A subcritical reactor fed by a steady neutron source is a close relative of a metal line heated by its own current. Source neutrons breed a second generation, that one a third, and the total stays finite if the ratio of each generation to the one before settles at a value below one. In this model line, 20 µm long, with both ends and the base of its dielectric held at 300 K, the source is Joule heat at the cold resistivity $\rho_0$. Fission is replaced by the extra heat from the resistivity's linear rise with temperature.

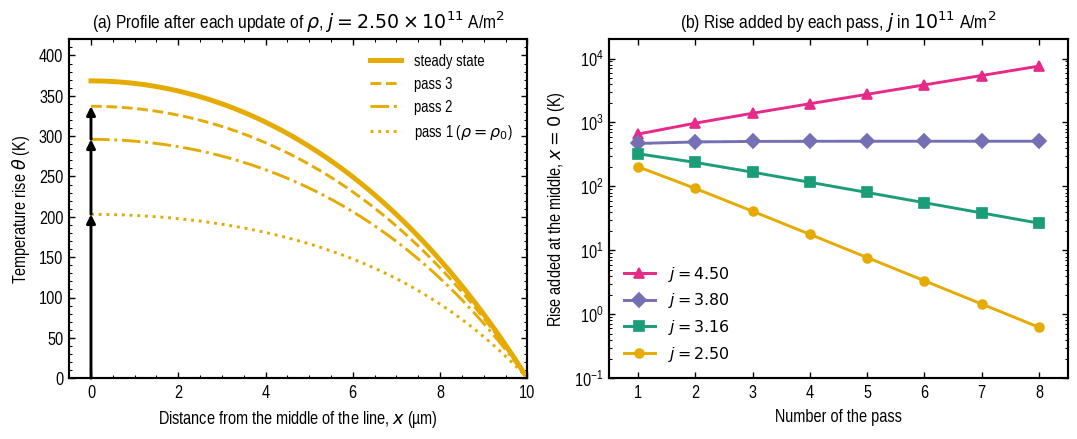

**Generations.** In (a), the lowest arrow is the source's own contribution; each arrow above it is the response to the heating added by the previous one. Measure the ratio $r$ of the third arrow to the second. All later generations together should add about $r/(1-r)$ times the third arrow: compare that with the gap left between the dashed and thick curves at $x=0$.

**Leakage.** In (b), a constant ratio is a straight line. At $j=3.16$ (in $10^{11}$ A/m²), feedback exactly cancels heat loss into the dielectric, the analogue of $k_\infty=1$. Yet the teal points fall, by a factor of about 0.7 per pass at late passes. That factor is the non-leakage probability: the remaining 30% is lost through the cooled ends.

**Criticality.** Feedback heat scales as $j^2$, so the late ratio reaches one at $j\approx3.16/\sqrt{0.7}\approx3.8$. Find that current's points: after a slight initial adjustment towards the fundamental cosine mode, each generation just replaces itself. The sum has no limit, and neither this current nor a higher one has a steady state.

**What changes.** Reactor generations follow one another in time; these passes are successive steady-state solutions, so their slope gives no heating rate. Also, current controls source and multiplication together, whereas a reactor's source can be changed separately. And the critical point is only a limit of the model, with its linear resistivity and constant thermal conductivity: aluminium or copper would melt before reaching even the teal steady state.